# Conductivity of an electrolyte with insulating inclusions

**Student:** An insulating bubble carries no current. If the liquid fills a fraction $\varepsilon$ of the volume, the conductivity should fall from $\kappa$ to $\kappa\varepsilon$. Why would any other power of $\varepsilon$ appear?

**Lecturer:** Your formula counts the lost cross-section but leaves the field in the liquid uniform. A uniform field would drive current into the front of a bubble, which an insulator forbids. The current has to bend round it, and we need the cost of that bending.

These are the premises.

1. The liquid obeys Ohm's law $\mathbf j=\kappa\mathbf E$ with uniform $\kappa$, and $\mathbf E=-\nabla\Phi$. The state is steady, so $\nabla\cdot\mathbf j=0$ and $\nabla^2\Phi=0$ in the liquid.
2. The inclusions are perfect insulators, so the normal current vanishes at their surfaces.
3. Inclusions are added in small steps. Those of one step are so dilute that each sees the mean field, up to corrections that vanish with their volume fraction.
4. The inclusions of each step are much larger than those already present, and much smaller than the sample. The existing mixture therefore acts on them as a homogeneous medium.

The effective conductivity is defined by $\langle\mathbf j\rangle=\kappa_\text{eff}\langle\mathbf E\rangle$, with averages over the whole volume, inclusions included.

## One inclusion

**Student:** You average $\mathbf E$ over the inclusions too. What is the field inside something that carries no current?

**Lecturer:** Continue $\Phi$ into the inclusion in any smooth way that matches the surface values. With outward normal $\mathbf n$, the gradient theorem gives
$$\int_\text{incl}\mathbf E\,dV=-\oint\Phi\,\mathbf n\,dS .$$
The right side contains surface values alone, so the choice of continuation does not affect the average.

Take a sphere of radius $a$ in a field $E_0$ along $z$. Outside it, try
$$\Phi=-E_0\left(r+\frac{a^3}{2r^2}\right)\cos\theta .$$
Both terms solve Laplace's equation, and the second dies out far away. The radial derivative is
$$\frac{\partial\Phi}{\partial r}=-E_0\left(1-\frac{a^3}{r^3}\right)\cos\theta ,$$
which vanishes at $r=a$, as premise 2 demands. On the surface $\Phi=-\tfrac32E_0a\cos\theta=-\tfrac32E_0z$. This is the potential of a uniform field, so we may continue it inwards with
$$E_\text{in}=\tfrac32E_0 .$$

**Student:** And a long circular cylinder lying across the field?

**Lecturer:** With $\rho$ the distance from its axis and $\varphi$ the angle from the field, the potential is
$$\Phi=-E_0\left(\rho+\frac{a^2}{\rho}\right)\cos\varphi .$$
Its radial derivative vanishes at $\rho=a$, and its surface value is $-2E_0a\cos\varphi$. Hence $E_\text{in}=2E_0$.

**Student:** Two shapes, two separate calculations. Can they be joined?

**Lecturer:** Yes, through the depolarisation factor $L$. An ellipsoid with uniform polarisation $P$ along a principal axis produces a uniform internal field $-LP/\epsilon_0$ along that axis, where $\epsilon_0$ is the vacuum permittivity. The three factors of an ellipsoid add up to 1.

We borrow this electrostatic field as a solution of Laplace's equation. Write $p=P/\epsilon_0$ and add the applied field:
$$E_\text{in}=E_0-Lp .$$
The potential is continuous at the surface, while the normal field jumps by
$$\mathbf n\cdot(\mathbf E_\text{out}-\mathbf E_\text{in})=\mathbf n\cdot\mathbf p .$$
An insulating surface needs $\mathbf n\cdot\mathbf E_\text{out}=0$ everywhere on it. That is achieved by $\mathbf p=-\mathbf E_\text{in}$. Inserting this gives $E_\text{in}=E_0+LE_\text{in}$, or
$$E_\text{in}=\frac{E_0}{1-L},\qquad 0\le L<1 .$$

For a sphere the three factors are equal by symmetry, so $L=1/3$ and we recover $\tfrac32E_0$. A long cylinder has $L=0$ along its axis, which leaves $L=1/2$ for each transverse direction of a circular one. That recovers $2E_0$.

## A dilute set of inclusions

**Student:** Now turn that internal field into a conductivity.

**Lecturer:** Let the new inclusions occupy a small fraction $\delta$ of the volume, with the same principal axis along the field. They carry no current, so the liquid supplies all of $\langle j\rangle$:
$$\langle j\rangle=\frac1V\int_\text{liquid}\kappa E\,dV
=\kappa\left(\langle E\rangle-\delta E_\text{in}\right).$$
By premise 3 we may put $E_0=\langle E\rangle$ in $E_\text{in}$. The correction to $E_0$ vanishes with $\delta$, and $E_\text{in}$ is already multiplied by $\delta$. To first order,
$$\kappa_\text{eff}=\kappa\left(1-\frac{\delta}{1-L}\right).$$
For spheres this is the dilute Maxwell result $\kappa(1-\tfrac32\delta)$.

**Student:** I distrust the exchange of $E_0$ for $\langle E\rangle$. Can you get the factor $3/2$ without it?

**Lecturer:** For spheres, compare distant potentials. Place $n$ small insulating spheres inside an imagined large sphere of radius $R$. In the dilute limit their disturbances add, and far away they contribute
$$-E_0\frac{na^3}{2r^2}\cos\theta .$$
Now replace the large sphere by a homogeneous one of conductivity $k'$. Write its outside potential as $-E_0(r-bR^3/r^2)\cos\theta$ and its inside potential as $-E_0(1-b)r\cos\theta$. These agree at $r=R$. Continuity of the normal current requires
$$\kappa(1+2b)=k'(1-b),\qquad b=\frac{k'-\kappa}{k'+2\kappa}.$$
The two distant disturbances match if $bR^3=-na^3/2$. Since $\delta=na^3/R^3$, this means $b=-\delta/2$. Solving for $k'$,
$$k'=\kappa\,\frac{1-\delta}{1+\delta/2}=\kappa\left(1-\tfrac32\delta+O(\delta^2)\right).$$
The linear term agrees with the one from averaging.

## From one step to many

**Student:** Then set $\delta$ equal to the total gas fraction and finish.

**Lecturer:** That would use a first-order result at a fraction that is not infinitesimal. Premise 4 offers another route: treat the mixture already made as the medium for the next small addition.

Let the mixture have volume $V$, liquid fraction $\varepsilon$ and conductivity $k(\varepsilon)$. Add inclusions of volume $dV$, keeping the amount of liquid fixed. Their fraction in the enlarged mixture is
$$\delta=\frac{dV}{V+dV}.$$
The liquid fraction becomes
$$\varepsilon+d\varepsilon=\frac{\varepsilon V}{V+dV}=\varepsilon(1-\delta),
\qquad\text{so}\qquad \frac{d\varepsilon}{\varepsilon}=-\delta .$$

**Student:** Why not say that the gas fraction $g=1-\varepsilon$ grows by $\delta$?

**Lecturer:** Because the addition also dilutes the gas already present. From the last equation, $dg=-d\varepsilon=(1-g)\delta$. If you used $dg=\delta$ instead, integration would give $k=\kappa e^{-g/(1-L)}$. At $g=1$ that expression is positive, although no liquid is left to conduct.

Suppose for now that the same $L$ applies at every step. The dilute result, with the mixture as host, reads
$$dk=-\frac{k\,\delta}{1-L}=\frac{k}{1-L}\frac{d\varepsilon}{\varepsilon}.$$
Separate the variables and integrate from pure liquid, where $\varepsilon=1$ and $k=\kappa$:
$$\int_\kappa^{\kappa_\text{eff}}\frac{dk}{k}
=\frac1{1-L}\int_1^\varepsilon\frac{d\varepsilon'}{\varepsilon'},
\qquad
\ln\frac{\kappa_\text{eff}}{\kappa}=\frac{\ln\varepsilon}{1-L}.$$
Therefore
$$\boxed{\kappa_\text{eff}=\kappa\,\varepsilon^{1/(1-L)}}$$
for $0<\varepsilon\le1$, provided that $L$ stays fixed.

**Student:** Each step drops terms of order $\delta^2$, and you take infinitely many steps. Why don't the errors pile up?

**Lecturer:** Let $m=1/(1-L)$ and reach $\varepsilon$ in $N$ equal steps. Each step multiplies the liquid fraction by $1-\delta_N$, so
$$(1-\delta_N)^N=\varepsilon,\qquad \delta_N=1-\varepsilon^{1/N}.$$
As $N$ grows, $N\delta_N\to-\ln\varepsilon$. If the dropped terms are bounded by a constant times $\delta_N^2$ at each step, their sum is bounded by a constant times $N\delta_N^2$, which tends to zero. The retained factors give
$$\left(1-m\delta_N\right)^N\to e^{m\ln\varepsilon}=\varepsilon^m ,$$
in agreement with the integral.

## When does $L$ stay fixed?

**Student:** You slipped in "suppose the same $L$ applies". If I align a crowd of flattened spheroids, the mixture conducts differently along and across their axis. The next spheroid then sits in an anisotropic host, but your $L$ was derived for an isotropic one.

**Lecturer:** That objection restricts the result, so let us work it out. Let the symmetry axis be $z$, with host conductivities $k_z$ along it and $k_t$ across it. The potential in the host obeys
$$k_t\left(\frac{\partial^2\Phi}{\partial x^2}+\frac{\partial^2\Phi}{\partial y^2}\right)+k_z\frac{\partial^2\Phi}{\partial z^2}=0 .$$
Choose a reference conductivity $k_*$ and scale each coordinate as $x_i=x_i'\sqrt{k_i/k_*}$. The equation becomes Laplace's equation in the primed coordinates.

The boundary condition keeps its form as well. If the surface is $G=0$, zero normal current means
$$\sum_i k_i\frac{\partial G}{\partial x_i}\frac{\partial\Phi}{\partial x_i}
=k_*\sum_i\frac{\partial G}{\partial x_i'}\frac{\partial\Phi}{\partial x_i'}=0 .$$
So we have the isotropic problem again, but for a spheroid of altered shape. Along a given axis, the internal and applied fields are scaled by the same factor, so their ratio is $1/(1-L')$, where $L'$ belongs to the scaled shape.

**Student:** How does that shape change as inclusions are added?

**Lecturer:** Let $q$ be the true ratio of the axial to the transverse semi-axis. The scaled ratio is
$$q'=q\sqrt{\frac{k_t}{k_z}} .$$
Write $L'$ for the axial factor of the scaled spheroid. Each transverse factor is then $(1-L')/2$, and the dilute result along the two directions gives
$$\frac{d\ln k_z}{d\ln\varepsilon}=\frac1{1-L'},\qquad
\frac{d\ln k_t}{d\ln\varepsilon}=\frac{2}{1+L'} .$$
Taking half the difference,
$$\frac{d\ln q'}{d\ln\varepsilon}
=\frac12\left(\frac2{1+L'}-\frac1{1-L'}\right)
=\frac{1-3L'}{2(1-L'^2)} .$$

For a sphere in an isotropic host, $L'=1/3$ and the right side is zero. The mixture stays isotropic and $L$ stays fixed. For any other spheroid of finite, nonzero aspect ratio the right side is not zero at the start. The scaled shape drifts, and $L'$ drifts with it because it is a strictly decreasing function of $q'$. A constant exponent $1/(1-L)$ then fails, although the first-order dilute formula survives.

**Student:** Does the long cylinder fail too?

**Lecturer:** No. Its aspect ratio is infinite, and scaling by a finite factor leaves it infinite. Its cross-section stays circular, because both transverse directions are scaled alike. Its factors remain $0$ along the axis and $1/2$ across it.

So, within the premises, the boxed relation covers these cases:

| Inclusions | $L$ | $\kappa_\text{eff}/\kappa$ |
|---|---:|---:|
| Spheres | $1/3$ | $\varepsilon^{3/2}$ |
| Parallel long circular cylinders, current across | $1/2$ | $\varepsilon^2$ |
| Parallel long circular cylinders, current along | $0$ | $\varepsilon$ |

**Student:** The last row is my original guess.

**Lecturer:** It is. Along parallel cylinders a uniform field already satisfies the boundary condition, so no current has to bend. Your guess describes that geometry.

At the same liquid fraction, the conductivity is highest along the cylinders, lower for spheres and lowest across the cylinders, while the first-order line for spheres touches their full curve at $\varepsilon=1$ and drops below it as liquid is displaced. The curves show $\kappa_\text{eff}/\kappa$ against $\varepsilon$ for the three rows of the table, and the line is the dilute result with the whole inclusion fraction $1-\varepsilon$ put in for $\delta$.

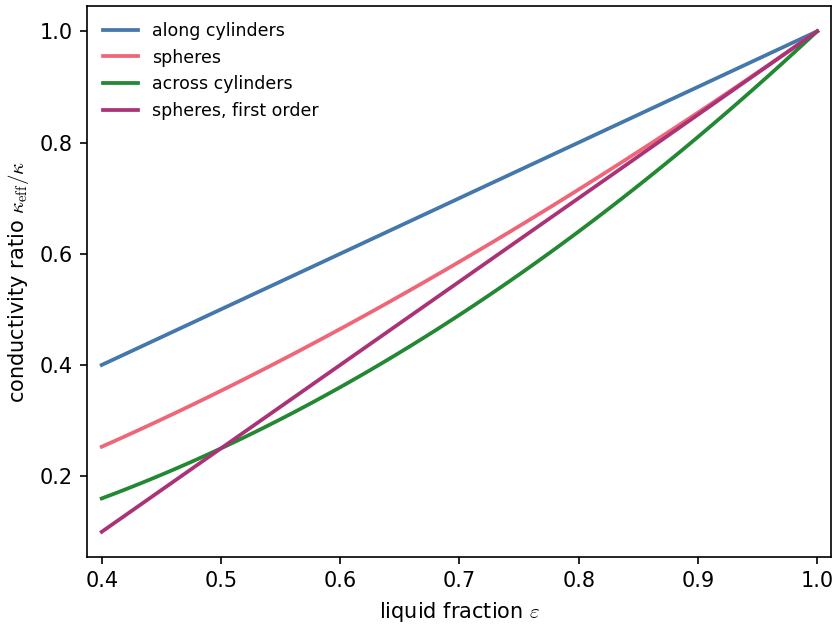

## Tortuosity

**Student:** Where does tortuosity enter?

**Lecturer:** By a definition. We use the convention
$$\kappa_\text{eff}=\frac{\kappa\varepsilon}{\tau},$$
in which $\tau$ collects everything beyond the loss of conducting volume. Combining it with the boxed relation gives
$$\tau=\varepsilon^{\,1-1/(1-L)}=\varepsilon^{-L/(1-L)} .$$
For spheres $\tau=\varepsilon^{-1/2}$, and across cylinders $\tau=\varepsilon^{-1}$. Along cylinders $\tau=1$.

**Student:** Is $\tau$ the length of a current path divided by the straight distance?

**Lecturer:** Nothing in the derivation measured a path length. Here $\tau$ is a ratio of conductivities, fixed by the convention just stated.

**Student:** And if all my bubbles have the same size?

**Lecturer:** Then premise 4 is not met, and this derivation does not establish the power law for them. It needs a hierarchy of sizes, with each addition seeing the earlier mixture as homogeneous.

## Hydrogen bubbles in potassium hydroxide solution

**Student:** Then let me apply it to hydrogen bubbles in 30 wt% KOH, at a void fraction of 0.2.

**Lecturer:** Model the bubbles as insulating spheres that satisfy the premises, spread evenly between two flat parallel electrodes. The liquid fraction is $\varepsilon=1-g=$ 0.80, so
$$\frac{\kappa_\text{eff}}{\kappa}=\varepsilon^{3/2},\qquad \tau=\varepsilon^{-1/2}.$$
The conductivity ratio is 0.716, and the tortuosity is 1.12. Neither number requires the conductivity of the liquid.

**Student:** I want a voltage.

**Lecturer:** For that we need model parameters. Assume a bubble-free conductivity of 100 S/m, an electrode gap $d$ of 2 mm and a uniform current density $j$ of 0.5 A/cm². The ohmic drop across the gap is
$$U=\frac{jd}{\kappa_\text{eff}}=\frac{jd}{\kappa}\,\varepsilon^{-3/2}.$$
Without bubbles it is 100 mV. With them, the model gives an effective conductivity of 71.6 S/m and a drop of 140 mV.

**Student:** My first guess, $\kappa\varepsilon$, would have given 125 mV.

**Lecturer:** The remaining 14.8 mV is the model's cost of bending the current round the spheres.